Today I'm following one film: germanium, 200 nm thick, with tin rising evenly to 1% at the top. Tin swells the lattice, so the top wants to be wider than the bottom. Cut out a disc, release it fully, and it domes. Now I let the disc grow wider and watch what the model does, taking the film as elastically isotropic and each curvature as uniform across the disc.

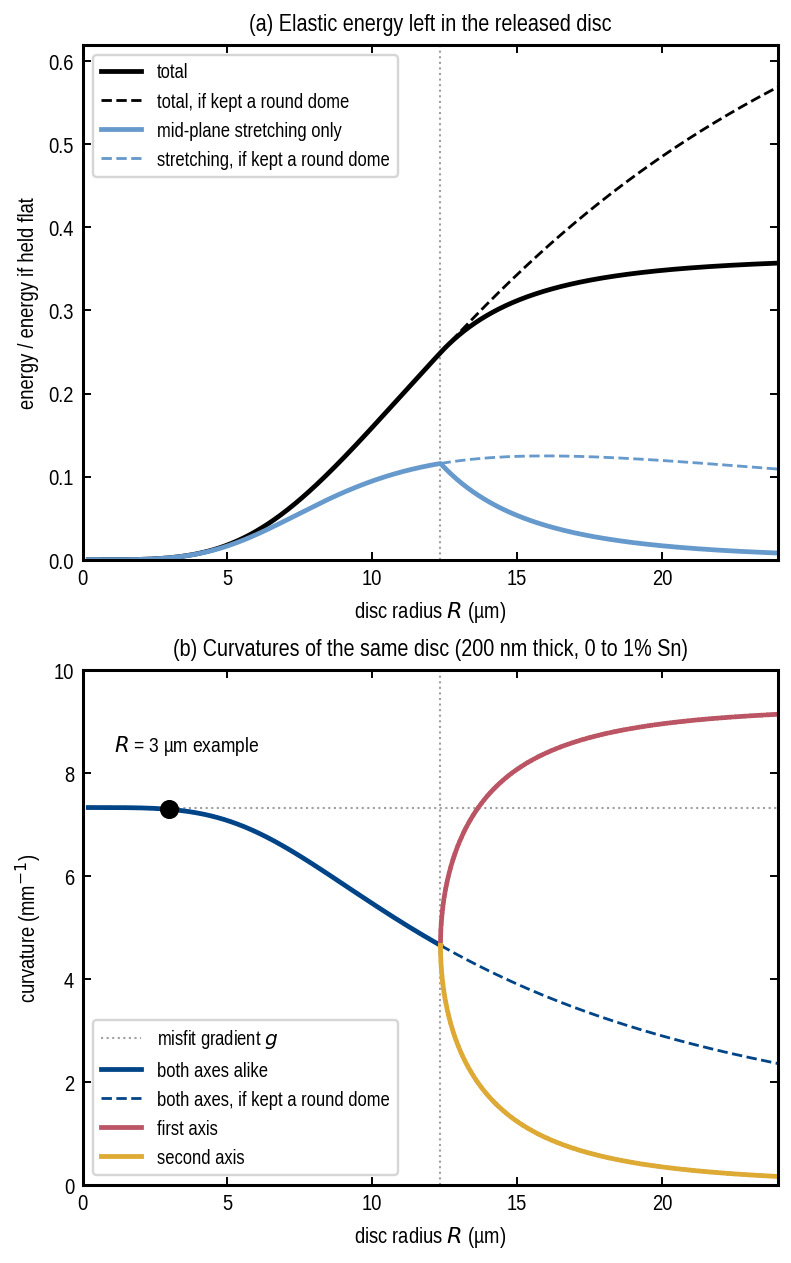

The solid light blue line in (a) has a sharp peak. Stretching builds up as the disc widens, then suddenly drains away. In (b), at that same radius, the single blue curve forks: the dome is becoming a roll.

My explanation: a flat sheet can't become a dome without stretching, because its rim is too long. The strain this needs should grow as $\kappa_1\kappa_2R^2$, where $\kappa_1$ and $\kappa_2$ are the curvatures along the two axes and $R$ is the radius. A roll has one curvature near zero, so it escapes.

Quick test, reading red and yellow in (b), in mm⁻¹:

- $R=15$ µm: $8.1\times1.2=9.7$, times $15^2$ gives about 2180.
- $R=20$ µm: $9.0\times0.35=3.15$, times $20^2$ gives 1260.

The strain ratio is 0.58. Energy goes as strain squared, so the stretching energy should drop to about a third. I check the solid light blue line at 15 and 20 µm: it does.

But the solid black line keeps climbing. The gap between black and light blue is bending energy, and by the right-hand edge it is nearly everything. Along the roll's almost straight axis, top and bottom must have equal lengths, though the top wants to be longer.

That also explains why red climbs past the dotted misfit gradient $g$. Squeezed along the axis, the top bulges sideways and curls the roll tighter. With Poisson ratio 0.27, the limit should be $1.27\times7.33=9.3$ mm⁻¹, and red is levelling off just below. A real roll, with free ends, could curl noticeably less.